\section*{Conventions}

Atomic units are used ($\hbar=m_e=e=4\pi\varepsilon_0=1$), so the speed of light is $c=1/\alpha$. A single nonrelativistic electron without spin moves in a real central potential $V(r)$ that equals $-Z/r$ beyond some radius $r_c$, with $Z>0$. Its continuum energy is $E=k^2/2$ with $k>0$. The nucleus is a fixed point. The spherical harmonics $Y_{lm}$ are orthonormal with the Condon--Shortley phase, and $\hat{\mathbf k}$ and $\hat{\mathbf r}$ denote directions. The radial function $P_{El}(r)$ is real, starts as $r^{l+1}$ at the origin and obeys
\begin{equation}
P_{El}''+\left[2E-2V(r)-\frac{l(l+1)}{r^2}\right]P_{El}=0 .
\label{radial}
\end{equation}

\section*{Problem 1. The amplitude of an energy-normalised wave}

At large $r$ let $P_{El}\to A_k\sin\theta_k(r)$ with $\theta_k=kr+(Z/k)\ln 2kr+\text{(a phase independent of } r)$. Find the positive $A_k$ for which $\int_0^\infty P_{El}P_{E'l}\,dr=\delta(E-E')$.

\subsection*{Solution}

Write $u=P_{El}$ and $v=P_{E'l}$. Multiply the equation for $v$ by $u$, the equation for $u$ by $v$, and subtract. The potential and the centrifugal term cancel, which leaves
\begin{equation}
\frac{d}{dr}\,(uv'-vu')=2(E-E')\,uv .
\end{equation}
Integrate from 0 to a large radius $R$. The lower limit contributes nothing because both functions vanish there as $r^{l+1}$. At the upper limit $u'\to kA_k\cos\theta_k$, since the logarithm adds a term of order $1/R$ that drops out in the limit. The product formulas for sines and cosines, together with $2(E-E')=(k-k')(k+k')$, give
\begin{equation}
\int_0^R uv\,dr\to\frac{A_kA_{k'}}{2}\left[\frac{\sin(\theta_k-\theta_{k'})}{k-k'}-\frac{\sin(\theta_k+\theta_{k'})}{k+k'}\right].
\end{equation}
This expression is to be read under an integral over $k'$ with a smooth weight. The second term then oscillates ever faster as $R$ grows and tends to zero by the Riemann--Lebesgue lemma. In the first term, near $k'=k$, the phase difference is $k-k'$ times a length that grows as $R$. Because $\int_{-\infty}^{\infty}\sin x\,dx/x=\pi$, this term tends to $\pi\,\delta(k-k')$. With $dE=k\,dk$ one has $\delta(k-k')=k\,\delta(E-E')$, hence
\begin{equation}
\frac{\pi k}{2}A_k^2=1,\qquad A_k=\sqrt{\frac{2}{\pi k}} .
\label{amp}
\end{equation}

\section*{Problem 2. The Coulomb phase}

Take $V=-Z/r$ at all $r$ and set $\nu=Z/k$. Find the energy-normalised radial function and its asymptotic phase. Then state how a short-range change of the potential alters the phase.

\subsection*{Solution}

Insert $P=r^{l+1}e^{-ikr}w$ into (\ref{radial}) and use $x=2ikr$ as the variable:
\begin{equation}
x\,w''+(2l+2-x)\,w'-(l+1+i\nu)\,w=0 .
\end{equation}
This is Kummer's equation. Its solution regular at the origin is $w=M(a,b,x)$, the confluent hypergeometric function, with $a=l+1+i\nu$ and $b=2l+2$. For $y=2kr\to\infty$ its known asymptotic form, with principal values of the powers, is
\begin{equation}
\frac{M(a,b,iy)}{\Gamma(b)}\to\frac{e^{iy}(iy)^{a-b}}{\Gamma(a)}+\frac{(-iy)^{-a}}{\Gamma(b-a)} .
\end{equation}
Here $b-a=a^*$. After multiplication by $e^{-ikr}$ the two terms are complex conjugates of each other. Define
\begin{equation}
\sigma_l=\arg\Gamma(l+1-i\nu),
\end{equation}
so that $\Gamma(a)=|\Gamma(a)|e^{-i\sigma_l}$. The first term becomes
\begin{equation}
\frac{e^{-\pi\nu/2}}{|\Gamma(a)|\,(2kr)^{l+1}}\;e^{i[kr+\nu\ln 2kr+\sigma_l-(l+1)\pi/2]} .
\end{equation}
Adding its conjugate turns the exponential into twice a cosine, and the extra $-\pi/2$ turns the cosine into a sine. Comparison with (\ref{amp}) fixes the prefactor:
\begin{equation}
P_{El}=N_l\,r^{l+1}e^{-ikr}M(l+1+i\nu,2l+2,2ikr),
\label{regular}
\end{equation}
\begin{equation}
N_l=\sqrt{\frac{2}{\pi k}}\;\frac{(2k)^{l+1}e^{\pi\nu/2}\,|\Gamma(l+1+i\nu)|}{2\,(2l+1)!} .
\label{norm}
\end{equation}

If $V$ differs from $-Z/r$ inside $r_c$, the solution outside $r_c$ is a real combination of two Coulomb solutions, one tending to the sine above and the other to the corresponding cosine. Such a combination is again a sine with a shifted phase. The shift defines $\delta_l$, and Problem 1 leaves the amplitude as it was:
\begin{equation}
P_{El}\to\sqrt{\frac{2}{\pi k}}\,\sin\!\left(kr-\frac{l\pi}{2}+\frac{Z}{k}\ln 2kr+\sigma_l+\delta_l\right).
\label{asym}
\end{equation}
For a pure Coulomb field $\delta_l=0$.

\section*{Problem 3. A state with one outgoing direction}

Consider $\psi=\sum_{lm}c_l\,Y_{lm}^*(\hat{\mathbf k})\,Y_{lm}(\hat{\mathbf r})\,P_{El}(r)/r$. Choose the $c_l$ such that the outgoing part at large $r$ points along $\hat{\mathbf k}$ and carries no scattering phase. Then show that the resulting states are orthonormal in energy and solid angle.

\subsection*{Solution}

Write $\Delta_l=\sigma_l+\delta_l$ and $\chi=kr+(Z/k)\ln 2kr$. Splitting the sine in (\ref{asym}) into exponentials shows that partial wave $l$ contains the outgoing wave $e^{i\chi}$ with the factor $c_l\,i^{-l}e^{i\Delta_l}$. This factor equals one for every $l$ if
\begin{equation}
c_l=i^l e^{-i\Delta_l}.
\end{equation}
The state is therefore
\begin{equation}
\psi_{\mathbf k}^{(-)}(\mathbf r)=\sum_{lm}i^l e^{-i(\sigma_l+\delta_l)}\,Y_{lm}^*(\hat{\mathbf k})\,Y_{lm}(\hat{\mathbf r})\,\frac{P_{El}(r)}{r} .
\label{psi}
\end{equation}
By the completeness relation $\sum_{lm}Y_{lm}^*(\hat{\mathbf k})Y_{lm}(\hat{\mathbf r})=\delta(\hat{\mathbf r}-\hat{\mathbf k})$ its large-$r$ form, read under an integral over $\hat{\mathbf k}$ with a smooth weight, is
\begin{equation}
\begin{split}
\psi_{\mathbf k}^{(-)}\to\frac{1}{2ir}\sqrt{\frac{2}{\pi k}}\Big[&e^{i\chi}\,\delta(\hat{\mathbf r}-\hat{\mathbf k})\\
&-e^{-i\chi}\sum_{lm}(-1)^l e^{-2i\Delta_l}\,Y_{lm}^*(\hat{\mathbf k})\,Y_{lm}(\hat{\mathbf r})\Big].
\end{split}
\label{split}
\end{equation}
All phase shifts sit in the incoming part, whence the name incoming-wave state and the superscript $(-)$. The opposite sign, $c_l=i^le^{+i\Delta_l}$, defines $\psi_{\mathbf k}^{(+)}$, whose outgoing part carries the factors $e^{2i\Delta_l}$.

For the overlap, the angular integral over $\hat{\mathbf r}$ leaves equal $l$ and $m$, and the radial integral gives $\delta(E-E')$. At equal energies the phase factors cancel, so
\begin{equation}
\langle\psi_{\mathbf k}^{(-)}|\psi_{\mathbf k'}^{(-)}\rangle=\delta(E-E')\sum_{lm}Y_{lm}(\hat{\mathbf k})Y_{lm}^*(\hat{\mathbf k}')=\delta(E-E')\,\delta(\hat{\mathbf k}-\hat{\mathbf k}') .
\label{ortho}
\end{equation}
Because $d^3k=k\,dE\,d\Omega$, a state normalised to $\delta^3(\mathbf k-\mathbf k')$ is $\psi_{\mathbf k}^{(-)}/\sqrt{k}$. For $V=0$ the sum (\ref{psi}) reduces to $\sqrt{k}\,(2\pi)^{-3/2}e^{i\mathbf k\cdot\mathbf r}$ by the Rayleigh expansion of a plane wave.

\section*{Problem 4. Why the detector selects the incoming-wave state}

At $t=0$ the light has been switched off. The unbound part of the wave function is $\Psi$. Let
\begin{equation}
a(E,\hat{\mathbf k})=\langle\psi_{\mathbf k}^{(-)}|\Psi\rangle
\end{equation}
be smooth and nonzero within a finite energy range above $E=0$. Show that $\int|a(E,\hat{\mathbf k})|^2dE$ is the probability per solid angle of finding the electron in direction $\hat{\mathbf k}$ at late times.

\subsection*{Solution}

The states (\ref{psi}) span the continuum, hence
\begin{equation}
\Psi(\mathbf r,t)=\int dE\int d\Omega_k\;a(E,\hat{\mathbf k})\,\psi_{\mathbf k}^{(-)}(\mathbf r)\,e^{-iEt} .
\end{equation}
As $t\to+\infty$ the packet leaves every fixed sphere, so the asymptotic form (\ref{split}) may be inserted. The phase of the incoming part is $-\chi-2\Delta_l-k^2t/2$. For large $r$ and $t$ its derivative with respect to $k$ is dominated by $-(r+kt)$, which does not vanish. The incoming part therefore averages to zero.

The outgoing part has the phase
\begin{equation}
\Phi(k)=kr+\frac{Z}{k}\ln 2kr-\frac{k^2t}{2} .
\end{equation}
It is stationary where
\begin{equation}
r+\frac{Z}{k^2}(1-\ln 2kr)=kt ,
\label{stat}
\end{equation}
that is, where the distance grows as $kt$ apart from a logarithm. The delta function in (\ref{split}) replaces $\hat{\mathbf k}$ by $\hat{\mathbf r}$. With $dE=k\,dk$ and the stationary-phase formula,
\begin{equation}
r^2|\Psi|^2\to\frac{1}{2\pi}\left|\int dk\,\sqrt{k}\;a(E,\hat{\mathbf r})\,e^{i\Phi}\right|^2\to\frac{k\,|a(E,\hat{\mathbf r})|^2}{|\Phi''(k)|} ,
\end{equation}
where $k$ on the right is the root of (\ref{stat}). Differentiating (\ref{stat}) gives $dr\to|\Phi''|\,dk$ at large $r$. The radial integral is thus
\begin{equation}
\int_0^\infty r^2|\Psi|^2dr\to\int|a(E,\hat{\mathbf r})|^2\,k\,dk=\int|a(E,\hat{\mathbf r})|^2\,dE .
\end{equation}
The projection on $\psi_{\mathbf k}^{(-)}$ is the amplitude for detection along $\hat{\mathbf k}$. Had the packet been expanded in $\psi_{\mathbf k}^{(+)}$ with coefficients $a_+$, the late amplitude in direction $\hat{\mathbf r}$ would be
\begin{equation}
\int d\Omega_k\sum_{lm}e^{2i\Delta_l}\,Y_{lm}(\hat{\mathbf r})\,Y_{lm}^*(\hat{\mathbf k})\,a_+(E,\hat{\mathbf k}) .
\end{equation}
This mixes the coefficients of different directions whenever the factors $e^{2i\Delta_l}$ of the contributing waves differ.

\section*{Problem 5. The cross section for a 1s electron}

Light of angular frequency $\omega$, linearly polarised along $z$, ionises a hydrogen-like ion in its 1s state. Use first-order perturbation theory in the electric-dipole approximation and find the differential cross section in terms of
\begin{equation}
D=\int_0^\infty P_{1s}\,r\,P_{E1}\,dr .
\label{ddef}
\end{equation}

\subsection*{Solution}

In the field $\mathcal E_0\cos\omega t$ the electron has the interaction energy $\mathcal E_0z\cos\omega t$, and absorption comes from half of this amplitude. By (\ref{ortho}) the final states have unit density per energy and solid angle, so the golden rule gives the rate per solid angle $2\pi(\mathcal E_0^2/4)\,|\langle\psi_{\mathbf k}^{(-)}|z|1s\rangle|^2$. The photon flux is $c\,\mathcal E_0^2/(8\pi\omega)$. Their ratio is
\begin{equation}
\frac{d\sigma}{d\Omega}=4\pi^2\alpha\,\omega\,\big|\langle\psi_{\mathbf k}^{(-)}|z|1s\rangle\big|^2 .
\label{golden}
\end{equation}
Since $\cos\theta\,Y_{00}=Y_{10}/\sqrt3$, the matrix element contains the single partial wave $l=1$, $m=0$. The bra carries the complex conjugate of the coefficient in (\ref{psi}), and $\delta_1=0$:
\begin{equation}
\langle\psi_{\mathbf k}^{(-)}|z|1s\rangle=-i\,e^{i\sigma_1}\,Y_{10}(\hat{\mathbf k})\,\frac{D}{\sqrt3} .
\label{matel}
\end{equation}
With $|Y_{10}|^2=3\cos^2\theta_k/(4\pi)$, where $\theta_k$ is now the angle between $\hat{\mathbf k}$ and the polarisation,
\begin{equation}
\frac{d\sigma}{d\Omega}=\pi\alpha\,\omega D^2\cos^2\theta_k,\qquad \sigma=\frac{4\pi^2\alpha\,\omega}{3}D^2 .
\label{cross}
\end{equation}
With $\psi_{\mathbf k}^{(+)}$ the factor $e^{i\sigma_1}$ would become $e^{-i\sigma_1}$. For a single partial wave the boundary condition thus changes the phase of the amplitude and leaves the cross section as it is.

\section*{Problem 6. The radial integral}

Evaluate $D$ for nuclear charge $Z$ and find the cross section at threshold.

\subsection*{Solution}

The bound function is $P_{1s}=2Z^{3/2}re^{-Zr}$. For $l=1$, the identity $|\Gamma(2+i\nu)|^2=(1+\nu^2)\pi\nu/\sinh\pi\nu$ turns (\ref{norm}) into
\begin{equation}
N_1^2=\frac{4}{9}\,\frac{Z(Z^2+k^2)}{1-e^{-2\pi\nu}} .
\label{n1}
\end{equation}
Put $s=Z+ik$ and $a=2+i\nu$. Integrating the power series of $M$ term by term at large $|s|$, and continuing the sum to all $\mathrm{Re}\,s>0$, yields
\begin{equation}
\int_0^\infty r^3e^{-sr}M(a,4,2ikr)\,dr=\frac{6}{s^4}\left(1-\frac{2ik}{s}\right)^{-a} .
\end{equation}
The integral in $D$ has $r^4$ in place of $r^3$, which is supplied by $-d/ds$. This derivative multiplies the right-hand side by
\begin{equation}
\frac{4-a}{s}+\frac{a}{s-2ik}=\frac{a^*}{s}+\frac{a}{s^*}=\frac{2(2Z-\nu k)}{Z^2+k^2}=\frac{2Z}{Z^2+k^2} .
\end{equation}
At $s=Z+ik$ the remaining factor is $6\,|s|^{-4}e^{-2\nu\arctan(1/\nu)}$, because $1-2ik/s=s^*/s$ is a pure phase. Collecting factors,
\begin{equation}
D=\frac{24\,Z^{5/2}N_1}{(Z^2+k^2)^3}\,e^{-2\nu\arctan(1/\nu)},
\end{equation}
\begin{equation}
D^2=\frac{256\,Z^6\,e^{-4\nu\arctan(1/\nu)}}{(1-e^{-2\pi\nu})\,(Z^2+k^2)^5} .
\label{d2}
\end{equation}
Energy conservation gives $\omega=(Z^2+k^2)/2$. As $k\to0$, $\nu\to\infty$ and $\nu\arctan(1/\nu)\to1$. Restoring the Bohr radius $a_0$,
\begin{equation}
\sigma_{\rm th}=\frac{512\,\pi^2}{3\,e^4}\,\frac{\alpha a_0^2}{Z^2} ,
\label{thr}
\end{equation}
where $e$ is the base of natural logarithms. The cross section starts with a finite step. The reason lies in (\ref{n1}): $N_1^2\to4Z^3/9$ at threshold. If $Z\to0$ at fixed $k$, the same formula gives $2k^3/(9\pi)$, which vanishes with $k$. The long-range attraction keeps the p wave finite near the nucleus.

To first order in the kinetic energy, with $I=Z^2/2$ and $1/\nu^2=E/I$, the exponential in (\ref{d2}) contributes $+\tfrac43E/I$ and the powers of $Z^2+k^2$ in $\omega D^2$ contribute $-4E/I$. The term $e^{-2\pi\nu}$ vanishes faster than any power of $k$. Thus
\begin{equation}
\frac{\sigma}{\sigma_{\rm th}}=1-\frac{8}{3}\,\frac{E}{I}+\dots
\label{slope}
\end{equation}

\section*{Problem 7. The p wave from C$^{5+}$ near threshold}

A C$^{5+}$ ion in its 1s state is ionised by light polarised along $z$, and the electron leaves with a kinetic energy of 2 eV. Give the p-wave part of the continuum state, its phase, and the cross section.

\subsection*{Solution}

The electron leaves a bare C$^{6+}$ nucleus behind, so $Z=6$ in the bound and in the continuum state, and $\delta_1=0$. The ionisation energy of the model, $Z^2/2$ in atomic units, is 489.8 eV, and the photon energy is 491.8 eV. In atomic units the wave number is $k=$ 0.383, which gives $\nu=Z/k=$ 15.6.

The part of (\ref{psi}) that the light reaches is
\begin{equation}
\psi_{\mathbf k,\,p}^{(-)}=i\,e^{-i\sigma_1}\,Y_{10}^*(\hat{\mathbf k})\,Y_{10}(\hat{\mathbf r})\,\frac{P_{E1}(r)}{r},\qquad \sigma_1=\arg\Gamma(2-i\nu).
\end{equation}
On the branch that starts from zero at $\nu=0$, the Coulomb phase is $\sigma_1=$ -29.68 rad. This is equivalent to 1.74 rad after removal of whole turns.

Close to the nucleus $P_{E1}\to N_1r^2$, and (\ref{n1}) gives $N_1=$ 9.82 atomic units. The quantity $e^{-2\pi\nu}$ is 2.0 × 10⁻⁴³, so the denominator of (\ref{n1}) is one to all printed figures. Equation (\ref{d2}) gives $D=$ 0.0597 atomic units. From (\ref{cross}) the total cross section follows as
\begin{center}
$\sigma=$ 1.73 × 10⁻¹⁹ cm$^2$.
\end{center}
At threshold, (\ref{thr}) gives 1.75 × 10⁻¹⁹ cm$^2$. The ratio of the two is 0.9892, and the linear law (\ref{slope}) gives 0.9891. The cross section is thus already falling at this energy.

The full cross section is compared with the linear law (\ref{slope}) as the kinetic energy varies, both relative to $\sigma_{\rm th}$ and with the nuclear charge fixed at $Z=6$. The two curves merge towards threshold. At higher energies the full result falls more slowly, so the linear law increasingly underestimates the cross section.

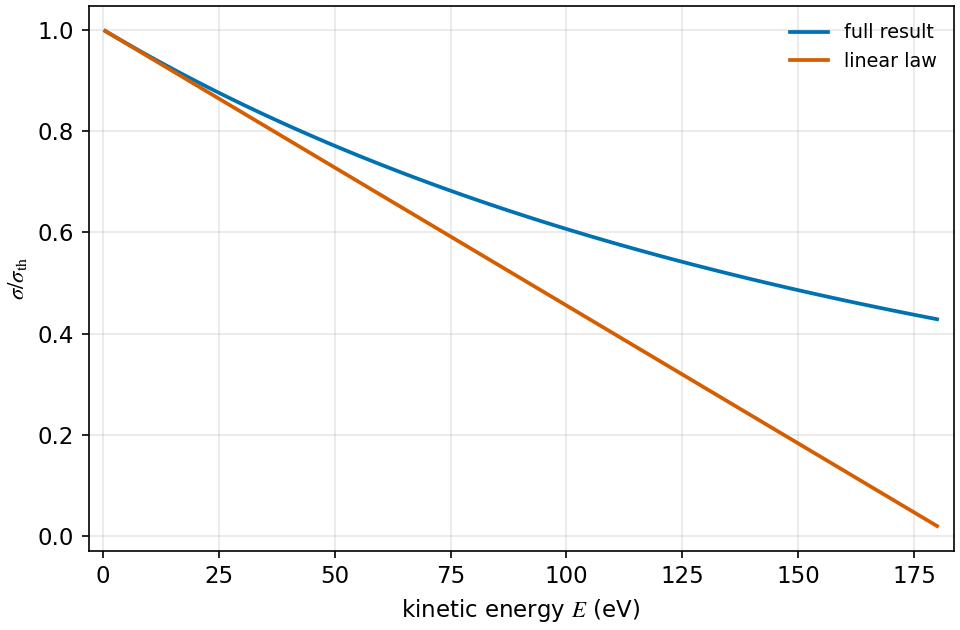

The angular distribution is
\begin{equation}
\frac{d\sigma}{d\Omega}=\frac{3\sigma}{4\pi}\cos^2\theta_k .
\end{equation}
It amounts to 4.14 × 10⁻²⁰ cm$^2$ per steradian along the polarisation and vanishes at right angles to it. These values hold for a nonrelativistic electron, a fixed point nucleus and the dipole approximation in first order.